ERROR PROBABILITY AND MARGIN IN MULTILEVEL DRAM SENSING

Problem

A DRAM cell stores one of M voltage levels on a capacitor and is read by sharing its charge with a bitline.

(a) Find the bitline levels and the nominal sensing margin.
(b) Find the distribution of the sensed voltage about its nominal level.
(c) Derive the probability that a level is misread.
(d) Show that midpoint references minimise this probability.
(e) Find the margin and the storage capacitance needed for a prescribed error probability.
(f) Find the effect of a leakage current that shifts all levels equally.
(g) Evaluate the results for an eight-level cell with a large trench capacitor.

Premises and conventions

Premise 1. The storage capacitance Cs and the bitline capacitance Cb are linear, and each has its other plate at a fixed potential. The access and precharge transistors are switches that have a finite resistance when closed, open abruptly and inject no charge. The bitline is sampled after charge sharing has settled, with the access switch closed. Except in part (f), no charge leaks away.

Premise 2. The cell holds one of M ≥ 2 levels, each with probability 1/M. The nominal cell voltages are equally spaced over a span Vcell:

Uⱼ = U₀ + j Vcell/(M − 1),   j = 0, 1, …, M − 1.

Before a read the bitline is precharged to a voltage Vpre that does not depend on j.

Premise 3. There are three sources of random error. The write voltage has an error of standard deviation σw, measured at the cell. The sense amplifier has an error of standard deviation σa, referred to its input and comprising offset and noise. Both are Gaussian with zero mean. The capacitor charges also fluctuate thermally, with the classical Boltzmann distribution at temperature T. The three sources are independent of one another and of j. Probabilities refer to the ensemble of cells, amplifiers and reads.

Premise 4. Each read produces one sensed voltage y, which includes the amplifier error. This same value is compared with M − 1 fixed, noiseless references. A level error occurs when the index read differs from the index written.

Boltzmann's constant is kB. The standard Gaussian density and its upper tail are

φ(x) = exp(−x²/2)/√(2π),

Q(x) = ∫ φ(t) dt, taken from t = x to ∞, so that Q(x) = ½ erfc(x/√2).   (1)

From the definition, Q′(x) = −φ(x), so Q decreases strictly. Because φ is even, Q(0) = 1/2, and the probability that a standard Gaussian variable lies below −x is also Q(x).

(a) Bitline levels and nominal margin

Step 1. Closing the access switch joins the storage node to the bitline. The total charge on the joined node is conserved. The terms containing the fixed plate potentials are the same before and after, so they cancel. The common nominal voltage Vⱼ therefore satisfies

Cs Uⱼ + Cb Vpre = (Cs + Cb) Vⱼ.

Solving for Vⱼ gives

Vⱼ = Vpre + η (Uⱼ − Vpre),   with η = Cs/(Cs + Cb).   (2)

The transfer ratio η lies between 0 and 1.

Step 2. Equation (2) is linear in Uⱼ, so equally spaced cell voltages give equally spaced bitline levels. The full-scale span Vfs is defined on the bitline, as the highest nominal level minus the lowest. The precharge voltage cancels in this difference:

Vfs = η Vcell.   (3)

The M levels enclose M − 1 intervals, so neighbouring levels are separated by

Δ = Vfs/(M − 1).

Step 3. Place the references at the midpoints,

Rⱼ = (Vⱼ₋₁ + Vⱼ)/2,   j = 1, …, M − 1.

The read returns 0 if y < R₁. It returns M − 1 if y is at or above the highest reference. Otherwise it returns the j for which Rⱼ ≤ y < Rⱼ₊₁. The nominal margin m is the distance from a nominal level to an adjacent reference. It is half the spacing:

m = Δ/2 = Vfs/[2(M − 1)].   (4)

At fixed Vfs the nominal margin thus falls as 1/(M − 1). A cell with M levels stores log₂ M bits, so one more bit requires doubling M. By (4), this multiplies the margin by (M − 1)/(2M − 1), which is less than 1/2 because 2(M − 1) < 2M − 1.

(b) Distribution of the sensed voltage

Step 4. We first need the rule for adding errors. For a Gaussian variable X of zero mean and variance s², the characteristic function, that is, the mean of exp(iλX), is exp(−λ²s²/2). The characteristic function of a sum of independent variables is the product of their separate characteristic functions, so the exponents add. A sum of independent zero-mean Gaussian variables is therefore a zero-mean Gaussian variable whose variance is the sum of their variances. Multiplying a variable by a constant multiplies its variance by the square of that constant.

Step 5. Consider a capacitance C connected through a closed switch to a source of voltage V. If its charge departs from CV by q, the energy of capacitor and source together changes by

(CV + q)²/(2C) − (CV)²/(2C) − Vq = q²/(2C).

The Boltzmann weight exp[−q²/(2C kB T)] is a Gaussian in q with variance kB T C. Opening the switch traps the charge present at that instant. Writing thus leaves a charge error of variance kB T Cs on the cell, and precharging leaves an independent one of variance kB T Cb on the bitline. After sharing, their sum is spread over Cs + Cb. The resulting voltage variance is

kB T (Cs + Cb)/(Cs + Cb)² = kB T/(Cs + Cb).

Step 6. While the access switch is closed, charge also fluctuates between the two capacitors at fixed total charge. Start from equal voltages and move a charge q from the cell to the bitline. The terms linear in q cancel because the voltages are equal, and the energy rises by

q²/(2Cs) + q²/(2Cb) = q² (Cs + Cb)/(2 Cs Cb).

By the Boltzmann weight, q is Gaussian with variance kB T Cs Cb/(Cs + Cb). This distribution does not depend on the total charge, so q is independent of the errors of Step 5. It changes the bitline voltage by q/Cb. Adding the two thermal variances gives

σth² = kB T/(Cs + Cb) + kB T Cs/[Cb (Cs + Cb)] = kB T/Cb.   (5)

Step 7. By (2), a write error reaches the bitline multiplied by η. The amplifier error adds directly. By Step 4, when level j has been written the sensed voltage is

y = Vⱼ + n,

where n is Gaussian with zero mean and variance

σ² = η² σw² + σa² + kB T/Cb.   (6)

No term of (6) depends on j, so one total deviation σ describes every level. We define the normalised margin

z = m/σ = Vfs/[2(M − 1)σ].   (7)

(c) Level error probability

Step 8. The density of n is φ(n/σ)/σ. The substitution t = n/σ gives

Prob(n > m) = ∫ φ(t) dt, from t = m/σ to ∞, = Q(z).

Since the density is even, Prob(n < −m) = Q(z) as well. The event that y equals a reference has probability zero, so the rule for ties does not affect the result.

Step 9. An inner level, with 1 ≤ j ≤ M − 2, has a reference at distance m on each side. It is misread if n > m or if n < −m. These events exclude each other, so their probabilities add:

Prob(error | inner level) = 2Q(z).

The event n > m contains every case in which y passes the upper reference, including those in which it passes further references too. The same holds below. Errors by two or more levels are thus already counted, each once.

Step 10. The lowest level has no reference beneath it, so a negative n of any size still gives the correct index. It is misread when n > m. In the same way, the highest level is misread when n < −m. Hence

Prob(error | end level) = Q(z).

Step 11. There are two end levels and M − 2 inner levels, each of probability 1/M. The law of total probability gives

Pe = (1/M) [2 Q(z) + (M − 2) · 2Q(z)] = [2(M − 1)/M] Q(z).

Inserting (7), we obtain the required result:

Pe = 2(1 − 1/M) Q(Vfs/[2(M − 1)σ]).   (8)

This is the probability of a wrong level per read of one cell. It rests on equally likely and equally spaced levels, midpoint references, and an additive zero-mean Gaussian error with the same σ for all levels. No step required z to be large.

Step 12. Three consequences follow from (8). For M = 2 it reduces to Q(Vfs/(2σ)), the probability of crossing a single reference. As σ grows without bound, Q tends to 1/2 and Pe tends to 1 − 1/M, the error probability of a random guess among M levels. Finally, at fixed Vfs and σ, raising M increases the prefactor and decreases z. Both changes raise Pe, so Pe increases strictly with M.

(d) Midpoint references minimise the error

Step 13. Displace each reference Rⱼ upward from its midpoint by an amount dⱼ of either sign, keeping the references in order. Reference j then lies m + dⱼ above level j − 1 and m − dⱼ below level j. It accounts for two kinds of error: level j − 1 read too high, and level j read too low. Collecting the errors by reference instead of by level gives

Pe = (1/M) Σ g(dⱼ), summed over j = 1, …, M − 1,

g(d) = Q((m + d)/σ) + Q((m − d)/σ).   (9)

With all dⱼ = 0, each term is 2Q(z), and (8) is recovered.

Step 14. Each term of (9) depends on one displacement, so the terms can be minimised separately. Using Q′ = −φ,

g′(d) = (1/σ) [φ(z − d/σ) − φ(z + d/σ)].

Expanding the squares in the exponents gives φ(z ∓ d/σ) = φ(z) exp[−d²/(2σ²)] exp(±zd/σ). Therefore

g′(d) = (2/σ) φ(z) exp[−d²/(2σ²)] sinh(zd/σ).   (10)

Since z > 0, the derivative has the sign of d. The function g falls for d < 0 and rises for d > 0, so its global minimum is at d = 0. The midpoints are correctly ordered, and they therefore give the smallest Pe among all ordered sets of references.

(e) Margin and capacitance for a prescribed error probability

Step 15. The dependence of Pe on z can be bracketed by elementary functions. For t > z > 0 we have t/z > 1, and tφ(t) = −φ′(t). Integrating the inequality φ(t) < tφ(t)/z from z to ∞ gives Q(z) < φ(z)/z.

For a lower bound, note that the derivative of −φ(t)/t is (1 + 1/t²)φ(t). The integral of the latter from z to ∞ is therefore φ(z)/z. On this range 1 + 1/t² < 1 + 1/z², so φ(z)/z < (1 + 1/z²)Q(z). Combining both bounds with (8),

2(1 − 1/M) z φ(z)/(1 + z²) < Pe < 2(1 − 1/M) φ(z)/z.   (11)

The ratio of the upper to the lower bound is 1 + 1/z², which tends to 1 for large z. Both contain the factor exp(−z²/2), whose exponent is proportional to 1/(M − 1)² at fixed Vfs and σ.

Step 16. Let the requirement be Pe ≤ P*, with 0 < P* < 1 − 1/M. Define z* by

Q(z*) = M P*/[2(M − 1)].   (12)

The right side lies between 0 and 1/2, and Q falls continuously and strictly from 1/2 to 0 on the positive axis. Equation (12) thus has a unique positive root. The requirement is equivalent to z ≥ z*, that is,

Vfs ≥ 2(M − 1) z* σ.   (13)

Of the nominal margin m, the part z*σ is needed to cover the random error. We call the remainder the reserve:

r = m − z*σ = Vfs/[2(M − 1)] − z*σ.   (14)

The requirement is met when r ≥ 0 and is violated when r < 0.

Step 17. A change of Cs alters both Vfs and σ through η. To separate the two effects, hold Cb fixed and define

u = Vcell/[2(M − 1)],   σ₀² = σa² + kB T/Cb.

Here u is the half spacing at the cell, and σ₀ is the part of the deviation that does not depend on Cs. Then m = ηu and σ² = η²σw² + σ₀², so

z² = u²/(σw² + σ₀²/η²).   (15)

Thus z increases with η, and hence with Cs. As Cs grows without bound, η tends to 1 and z approaches from below the ceiling

z∞ = u/√(σw² + σ₀²).   (16)

If z∞ ≤ z*, no finite storage capacitance meets the requirement. If z∞ > z*, setting z = z* in (15) gives σ₀²/η² = u²/z*² − σw². Solving for η, and then inverting η = Cs/(Cs + Cb), gives the smallest admissible values:

ηmin = z* σ₀/√(u² − z*² σw²),   Cs,min = Cb ηmin/(1 − ηmin).   (17)

The condition z∞ > z* means u² − z*²σw² > z*²σ₀². It ensures that the square root is real and that ηmin < 1.

(f) A common shift of the levels

Step 18. Suppose that a constant current IL flows out of the storage node during a hold time th. Take it to be the same for all levels and all cells, and to add no random error. The cell voltage falls by IL th/Cs. By (2), every bitline level falls by

δ = η IL th/Cs = IL th/(Cs + Cb).

The references stay at the original midpoints. Lowering all levels by δ changes the distances in the same way as raising all references by δ. Equation (9) with every dⱼ = δ then gives

Pe(δ) = (1 − 1/M) [Q((m − δ)/σ) + Q((m + δ)/σ)].   (18)

By (10), this increases with δ for δ > 0.

Step 19. For δ ≥ 0 the second tail in (18) does not exceed the first, so

Pe(δ) ≤ 2(1 − 1/M) Q((m − δ)/σ).

If δ ≤ r, then (m − δ)/σ ≥ z* by (14), and the right side is at most P* by (12). A positive reserve is therefore a shift that the cell can tolerate. A sufficient condition on the hold time is

th ≤ tr,   with tr = (Cs + Cb) r/IL.   (19)

(g) Numerical illustration: an eight-level trench cell

Take M = 8, which stores three bits, at T = 300 K, with a required error probability P* = 10⁻⁹. The trench capacitor is represented by its capacitance Cs. The following are assumed parameters of a model cell, and all results below are the model's:

trench capacitance Cs = 100 fF
bitline capacitance Cb = 200 fF
span of cell voltages Vcell = 1.2 V
write deviation σw = 6 mV
amplifier deviation σa = 4 mV
leakage current IL = 5 fA, used in the last step

Levels and margin. Equation (2) gives η = 0.333, and (3) gives Vfs = 400 mV. The eight levels are Δ = 57.1 mV apart, and the nominal margin is

m = Vfs/14 = 28.6 mV.

This is 1/7 of the margin of 200 mV that two levels would have over the same span.

Deviation. At the bitline the write error contributes ησw = 2 mV, the amplifier contributes 4 mV, and the thermal fluctuation (5) contributes σth = 0.144 mV. The amplifier term is the largest. Adding the squares as in (6) gives

σ = 4.47 mV,   z = m/σ = 6.385.

Error probability. The Gaussian tail is Q(z) = 8.54 × 10⁻¹¹. This is the error probability of each of the two end levels; each of the six inner levels has twice that value. Equation (8) gives

Pe = (7/4) Q(z) = 1.50 × 10⁻¹⁰.

The bounds (11) are 1.49 × 10⁻¹⁰ and 1.53 × 10⁻¹⁰, and they enclose this value. The cell meets the requirement Pe ≤ P*.

Reserve and capacitance. Equation (12) reads Q(z*) = 5.71 × 10⁻¹⁰, with the root z* = 6.088. The random error thus takes up z*σ = 27.2 mV of the margin and leaves a reserve r = 1.33 mV. For the capacitance, u = 85.7 mV and σ₀ = 4.003 mV. The ceiling (16) is z∞ = 11.9, which exceeds z*, so (17) applies:

ηmin = 0.314,   Cs,min = 91.7 fF.

The assumed trench capacitance lies above this minimum.

Number of levels. Keeping Vfs and σ at the values found above, equations (4), (7) and (8) give:

M = 4:   m = 66.7 mV,   z = 14.9,   Pe = 2.5 × 10⁻⁵⁰
M = 8:   m = 28.6 mV,   z = 6.39,   Pe = 1.5 × 10⁻¹⁰
M = 9:   m = 25 mV,   z = 5.59,   Pe = 2.1 × 10⁻⁸
M = 16:   m = 13.3 mV,   z = 2.98,   Pe = 0.0027

Nine levels already violate the requirement. Since Pe increases with M by Step 12, eight is the largest admissible number of levels for this cell. For sixteen levels the ceiling (16) is z∞ = 5.55, at which (8) gives Pe = 2.7 × 10⁻⁸. This exceeds P*, so enlarging the trench capacitor with the other parameters fixed cannot provide a fourth bit.

The curve for sixteen levels flattens out above P* as the trench capacitor grows, whereas those for eight and nine levels fall through P*, the eight-level curve at Cs,min = 91.7 fF. Each curve shows Pe from (8) against Cs, with Vfs and σ now changing through η, at fixed Cb = 200 fF, Vcell = 1.2 V, σw = 6 mV, σa = 4 mV and T = 300 K. Once Cs is well above Cb, further capacitance gains less and less, because z approaches the ceiling (16).

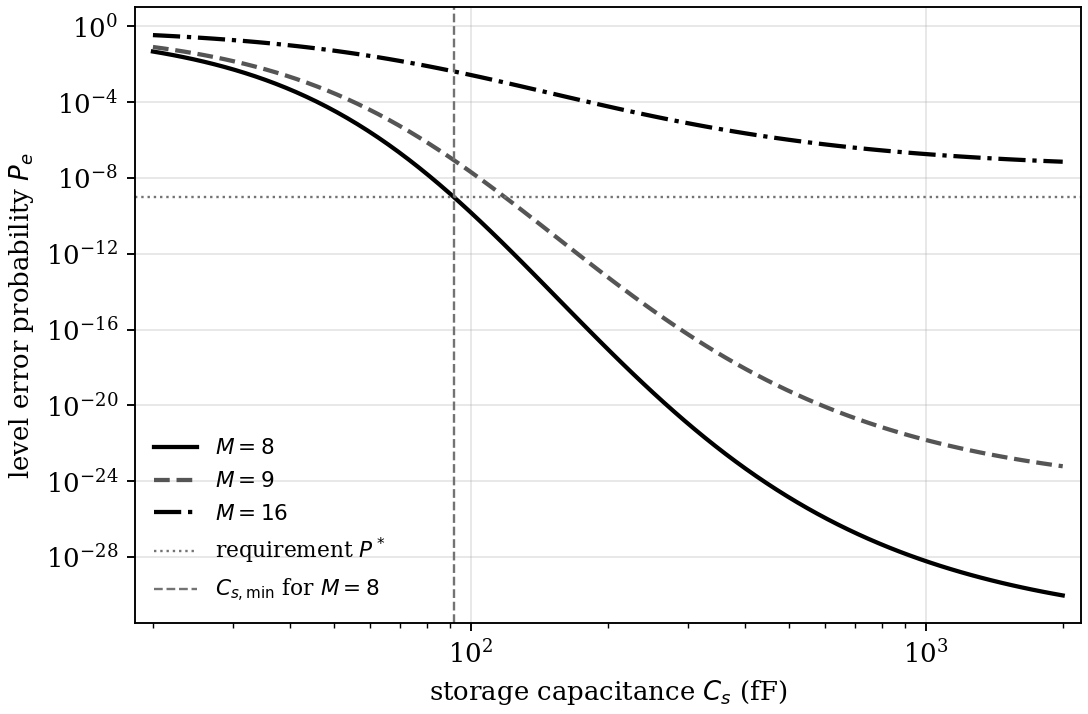

Hold time. For the eight-level cell with the assumed leakage current, (19) gives tr = 79.8 ms. At that time the levels have fallen by δ = r, and (18) gives Pe = 5.1 × 10⁻¹⁰. The model cell therefore keeps its level error probability below P* for every hold time up to tr.